## Fluorine atom decay by wall loss and three-body recombination

Argon carrying fluorine atoms leaves a high-pressure source at 50 Torr and flows down a tube. Two processes remove the atoms:

$$
\mathrm{F} \xrightarrow{\ \text{wall}\ } \text{products},\qquad
\mathrm{F}+\mathrm{F}+\mathrm{Ar}\longrightarrow \mathrm{F_2}+\mathrm{Ar}.
$$

The first is linear in the atom density and the second is quadratic. The aim is the atom density $n$ as a function of the time $t$ since the gas left the source.

### Premises and rate equation

The symbols are these:

- $n$ is the number density of F atoms, and $n_0>0$ is its value at $t=0$.
- $M$ is the number density of argon, the one third body counted.
- $k_w$ is the wall loss frequency. The wall removes $k_w n$ atoms per unit volume and time.
- $k_r$ is the recombination coefficient, defined by the number of recombination events. There are $k_r M n^2$ events per unit volume and time.

Each event consumes two atoms, so the atom loss by recombination is $2k_rMn^2$. If a coefficient is instead defined by the loss of atoms, it equals $2k_r$ and the factor 2 is absorbed in it.

The flow is steady, with the same velocity $v$ at every point of a tube of constant cross-section $A$. The temperature is constant, and $n$ is uniform over each cross-section. Transport along the tube is by flow, with axial diffusion left out. No reaction produces F atoms downstream of the source.

Argon is neither made nor consumed, so its flux $Mv$ is the same at every position. Since $v$ is constant, $M$ is constant too. For a slice of the tube between $z$ and $z+dz$, the balance of F atoms reads

$$
vA\,[\,n(z+dz)-n(z)\,]=-\left(k_wn+2k_rMn^2\right)A\,dz .
$$

Dividing by $A\,dz$ and setting $t=z/v$ gives

$$
\frac{dn}{dt}=-k_wn-b\,n^2,\qquad b=2k_rM. \tag{1}
$$

The coefficients $k_w>0$ and $b>0$ are constant. The solution, to be derived twice, is

$$
n(t)=\frac{n_0\,e^{-k_wt}}{1+\dfrac{2k_rMn_0}{k_w}\left(1-e^{-k_wt}\right)} . \tag{2}
$$

### First derivation: separation of variables

This route treats time as a function of density. It finds how long the gas takes to fall from $n_0$ to $n$, and then inverts the relation.

**Positivity.** The constant function $n=0$ satisfies (1). The right side of (1) has a continuous derivative with respect to $n$, so two different solutions cannot meet. A solution that starts at $n_0>0$ therefore stays positive, and division by $n$ is allowed.

**Separation.** Equation (1) becomes

$$
dt=-\frac{dn}{n\,(k_w+bn)} .
$$

Integration from the start to time $t$, with the limits on the right exchanged to remove the minus sign, gives

$$
t=\int_{n}^{n_0}\frac{dn'}{n'\,(k_w+bn')} . \tag{3}
$$

**Partial fractions.** The integrand splits as

$$
\frac{1}{n'(k_w+bn')}=\frac{1}{k_w}\left[\frac{1}{n'}-\frac{b}{k_w+bn'}\right],
$$

because the bracket, brought to a common denominator, has the numerator $k_w+bn'-bn'=k_w$. Both terms integrate to logarithms:

$$
k_wt=\ln\frac{n_0}{n}-\ln\frac{k_w+bn_0}{k_w+bn}
=\ln\frac{n_0\,(k_w+bn)}{n\,(k_w+bn_0)} . \tag{4}
$$

**Inversion.** Exponentiating (4) and clearing the denominator gives

$$
n\,(k_w+bn_0)\,e^{k_wt}=n_0k_w+bn_0n .
$$

The terms containing $n$ are collected on the left:

$$
n\left[(k_w+bn_0)\,e^{k_wt}-bn_0\right]=k_wn_0 .
$$

Multiplication by $e^{-k_wt}/k_w$ turns this into

$$
n\left[1+\frac{bn_0}{k_w}\left(1-e^{-k_wt}\right)\right]=n_0e^{-k_wt}.
$$

Division by the bracket, which is at least 1, gives (2) with $b=2k_rM$. ∎

**Time to reach a chosen density.** Equation (4) answers this question directly. Let $\theta=n/n_0$ and define

$$
\beta=\frac{bn_0}{k_w}=\frac{2k_rMn_0}{k_w},
$$

the ratio of recombination loss to wall loss at the start. Then

$$
t_\theta=\frac{1}{k_w}\ln\frac{1/\theta+\beta}{1+\beta}. \tag{5}
$$

The two loss rates are equal when $bn=k_w$, which means $\theta=1/\beta$. If $\beta>1$, recombination is the faster loss at first, and the wall becomes the faster one after the time

$$
t_\times=\frac{1}{k_w}\ln\frac{2\beta}{1+\beta}. \tag{6}
$$

### Second derivation: survival of a marked atom

This route follows one atom instead of the density. The nonlinear equation is replaced by two linear ones.

**Survival probability.** Mark one F atom at $t=0$. The wall removes it with probability $k_w\,dt$ in a time $dt$. Recombination removes $bn^2$ atoms per unit volume and time from a population of density $n$, so the probability for one atom is $bn\,dt$. The probability $S(t)$ that the marked atom is still free obeys

$$
\frac{dS}{dt}=-\left[k_w+b\,n(t)\right]S,\qquad S(0)=1 .
$$

For a given history $n(t)$ this equation is linear in $S$, and its solution is

$$
S(t)=\frac{e^{-k_wt}}{G(t)},\qquad
G(t)=\exp\left(b\int_0^t n(t')\,dt'\right). \tag{7}
$$

**Closure.** All atoms are alike, so the surviving fraction of the population equals the survival probability of one atom:

$$
n(t)=n_0S(t)=\frac{n_0e^{-k_wt}}{G(t)} . \tag{8}
$$

The density still appears inside $G$. Differentiating the definition of $G$ gives

$$
\frac{dG}{dt}=b\,n\,G .
$$

By (8), the product $nG$ equals $n_0e^{-k_wt}$, so the unknown density drops out:

$$
\frac{dG}{dt}=b\,n_0\,e^{-k_wt},\qquad G(0)=1 . \tag{9}
$$

**Integration.** The right side of (9) is a known function of time. Hence

$$
G(t)=1+bn_0\int_0^te^{-k_wt'}dt'
=1+\frac{bn_0}{k_w}\left(1-e^{-k_wt}\right). \tag{10}
$$

Inserting (10) in (8) gives (2). ∎

**Where the atoms go.** The function $G$ also counts the losses. By (7), the time integral of the density is $(\ln G)/b$. The wall removes $k_wn$ atoms per unit volume and time, so the fraction of the initial atoms lost to the wall by time $t$ is

$$
f_w(t)=\frac{k_w}{n_0}\int_0^tn\,dt'=\frac{\ln G(t)}{\beta}. \tag{11}
$$

The fraction lost by recombination follows from the balance of atoms:

$$
f_r(t)=1-\frac{n(t)}{n_0}-\frac{\ln G(t)}{\beta}. \tag{12}
$$

Two atoms make one molecule, so the density of F$_2$ formed in the gas is $n_0f_r/2$. As $t\to\infty$, $G$ tends to $1+\beta$ and the wall's share of all losses tends to $\ln(1+\beta)/\beta$.

### Limits and bounds

**No wall loss.** For fixed $t$,

$$
\lim_{k_w\to0}\frac{1-e^{-k_wt}}{k_w}=t,
$$

and (2) tends to the second-order decay

$$
n(t)\to\frac{n_0}{1+2k_rMn_0t}. \tag{13}
$$

**No recombination.** For $k_r\to0$ the denominator of (2) tends to 1, which leaves $n=n_0e^{-k_wt}$.

**Late times.** When $e^{-k_wt}$ tends to zero, the denominator tends to $1+\beta$, and the ratio of $n$ to

$$
\frac{n_0}{1+\beta}\,e^{-k_wt}
$$

tends to 1. The late decay is exponential at the wall frequency. Early recombination remains visible as the reduced prefactor.

**The two decay factors do not multiply.** For $t>0$ the inequality $1-e^{-k_wt}<k_wt$ holds, so $G<1+bn_0t$. It follows that

$$
\frac{n(t)}{n_0}>e^{-k_wt}\cdot\frac{1}{1+bn_0t}. \tag{14}
$$

Wall loss thins out the partners for recombination. Multiplying the two separate decay factors therefore gives too low a density.

**A ceiling on the delivered density.** The reciprocal of (2) is

$$
\frac1n=\frac{e^{k_wt}}{n_0}+\frac{b}{k_w}\left(e^{k_wt}-1\right).
$$

The first term is positive, and dropping it gives for $t>0$

$$
n(t)<\frac{k_w}{b\left(e^{k_wt}-1\right)} . \tag{15}
$$

The right side does not contain $n_0$. At fixed $M$, $k_r$, $k_w$ and $t$, a richer source cannot lift the density at the end of the tube above this value.

### A tube in numbers

The gas enters the tube at 50 Torr and 400 K with an F-atom mole fraction of 0.01, the rest being argon. The velocity is 10 m/s and the tube length is 1 m. The model uses an assumed recombination coefficient $k_r$ = 5 × 10⁻³⁴ cm$^6$/s and an assumed wall loss frequency $k_w$ = 5 s$^{-1}$. The numbers below are results of this model.

The ideal gas law gives the total density $p/(k_BT)$ at the entrance. With the stated composition, the inputs to (2) are:

- $M$ = 1.19 × 10¹⁸ cm$^{-3}$
- $n_0$ = 1.21 × 10¹⁶ cm$^{-3}$
- $b=2k_rM$ = 1.19 × 10⁻¹⁵ cm$^3$/s
- $\beta$ = 2.88

The gas spends 0.100 s in the tube. The table lists the remaining fraction $n/n_0$ at four positions. The second and third columns hold the decay with one process switched off, the fourth their product, and the last the result (2).

| Position | Wall alone | Recombination alone | Product | Both, from (2) |
|---|---|---|---|---|
| $L/4$ | 0.882 | 0.735 | 0.649 | 0.659 |
| $L/2$ | 0.779 | 0.581 | 0.452 | 0.475 |
| $3L/4$ | 0.687 | 0.480 | 0.330 | 0.361 |
| $L$ | 0.607 | 0.409 | 0.248 | 0.284 |

The last column lies above the product in every row, as (14) requires.

At the exit the density is 3.43 × 10¹⁵ cm$^{-3}$. The ceiling (15) for the same tube is 6.45 × 10¹⁵ cm$^{-3}$. Of the atoms that entered, a fraction 0.263 has been lost to the wall and a fraction 0.453 has recombined in the gas. The recombined atoms form F$_2$ at a density of 2.73 × 10¹⁵ cm$^{-3}$.

Here $\beta$ exceeds 1, so (6) applies. Recombination is the faster loss up to $z=vt_\times$ = 0.791 m, and wall loss is the faster one beyond it. By (5), the atom density falls to the fraction 0.1 of its initial value at $z$ = 2.40 m. This position lies beyond the exit, so reaching that fraction takes a longer tube under the same conditions.

With both losses acting, the remaining fraction first falls steeply and then bends towards the straight line of the late-time form, which runs parallel to the decay by wall loss alone. The logarithmic plot shows $n/n_0$ from (2) against position in a tube extended beyond $L$, together with each process alone and the late-time form, at fixed $k_w$ = 5 s$^{-1}$, $\beta$ = 2.88 and $v$ = 10 m/s. The vertical line marks $z=vt_\times$, where the two loss rates are equal.

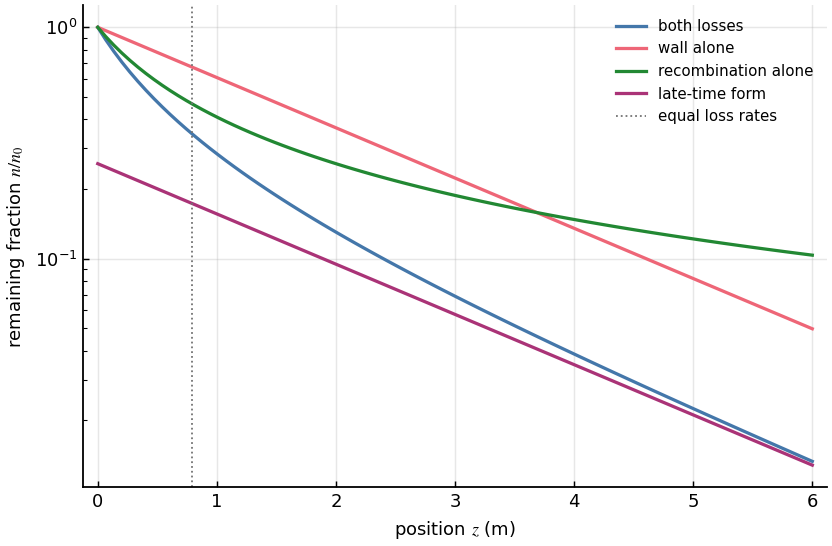

### What each route assumes

Both routes share the premises of the rate equation: a positive initial density, plug flow at constant velocity and temperature, uniform density over the cross-section, first-order wall loss, argon as the third body, and no source of F atoms in the tube. They differ in what they ask of the coefficients and of the loss law.

**Separation of variables** needs the following:

1. *A nonzero wall frequency.* The partial fractions divide by $k_w$. For $k_w=0$ the integral (3) is done separately, gives $bt=1/n-1/n_0$, and agrees with (13).
2. *A right side that factors into a function of time and a function of density.* Constant coefficients satisfy this. With time-dependent coefficients, $k_w(t)n+b(t)n^2$ factors when $b(t)/k_w(t)$ is constant.

In return, this route does not depend on the loss being a sum of a linear and a quadratic term. For any loss law $dn/dt=-f(n)$ with $f$ positive and continuous between $n$ and $n_0$, the time is $\int_n^{n_0}dn'/f(n')$.

**The survival route** needs the following:

1. *Equal atoms.* Every atom has the same loss probability per unit time at a given $t$, which permits the step $n=n_0S$.
2. *A recombination probability proportional to $n$.* This makes $dG/dt$ proportional to the product $nG$, which (8) supplies.

It does not divide by $k_w$ before the final integral. It also leaves the coefficients free to vary with time. If $k_w(t)$ and $b(t)$ are piecewise continuous, the same steps give

$$
n(t)=\frac{n_0E(t)}{1+n_0\displaystyle\int_0^tb(t')E(t')\,dt'},\qquad
E(t)=\exp\left(-\int_0^tk_w(t')\,dt'\right). \tag{16}
$$

**Two wall materials in series.** The difference shows in a tube made of two sections with wall frequencies $k_1<k_2$, residence times $t_1$ and $t_2$, and the same $b$. Write $e_1=e^{-k_1t_1}$ and $e_2=e^{-k_2t_2}$. With section 1 first, the integral of $E$ is

$$
J_{12}=\frac{1-e_1}{k_1}+e_1\,\frac{1-e_2}{k_2},
$$

and (16) gives the exit density

$$
n_{12}=\frac{n_0e_1e_2}{1+bn_0J_{12}} .
$$

Separation of variables reaches the same value in two steps, with the exit density of the first section as the initial density of the second.

Exchanging the sections leaves the numerator unchanged and replaces $J_{12}$ by $J_{21}$, obtained by exchanging the indices. The difference is

$$
J_{12}-J_{21}=(1-e_1)(1-e_2)\left(\frac1{k_1}-\frac1{k_2}\right)>0 .
$$

Therefore $n_{12}<n_{21}$: more atoms reach the exit when the section with the stronger wall loss comes first. That section lowers the density early, and the atoms that survive it meet fewer partners for recombination.

For the tube above, let one half keep $k_1$ = 5 s$^{-1}$ and give the other half an assumed $k_2$ = 20 s$^{-1}$. The exit density is 1.74 × 10¹⁵ cm$^{-3}$ with the weaker wall first and 2.05 × 10¹⁵ cm$^{-3}$ with the stronger wall first.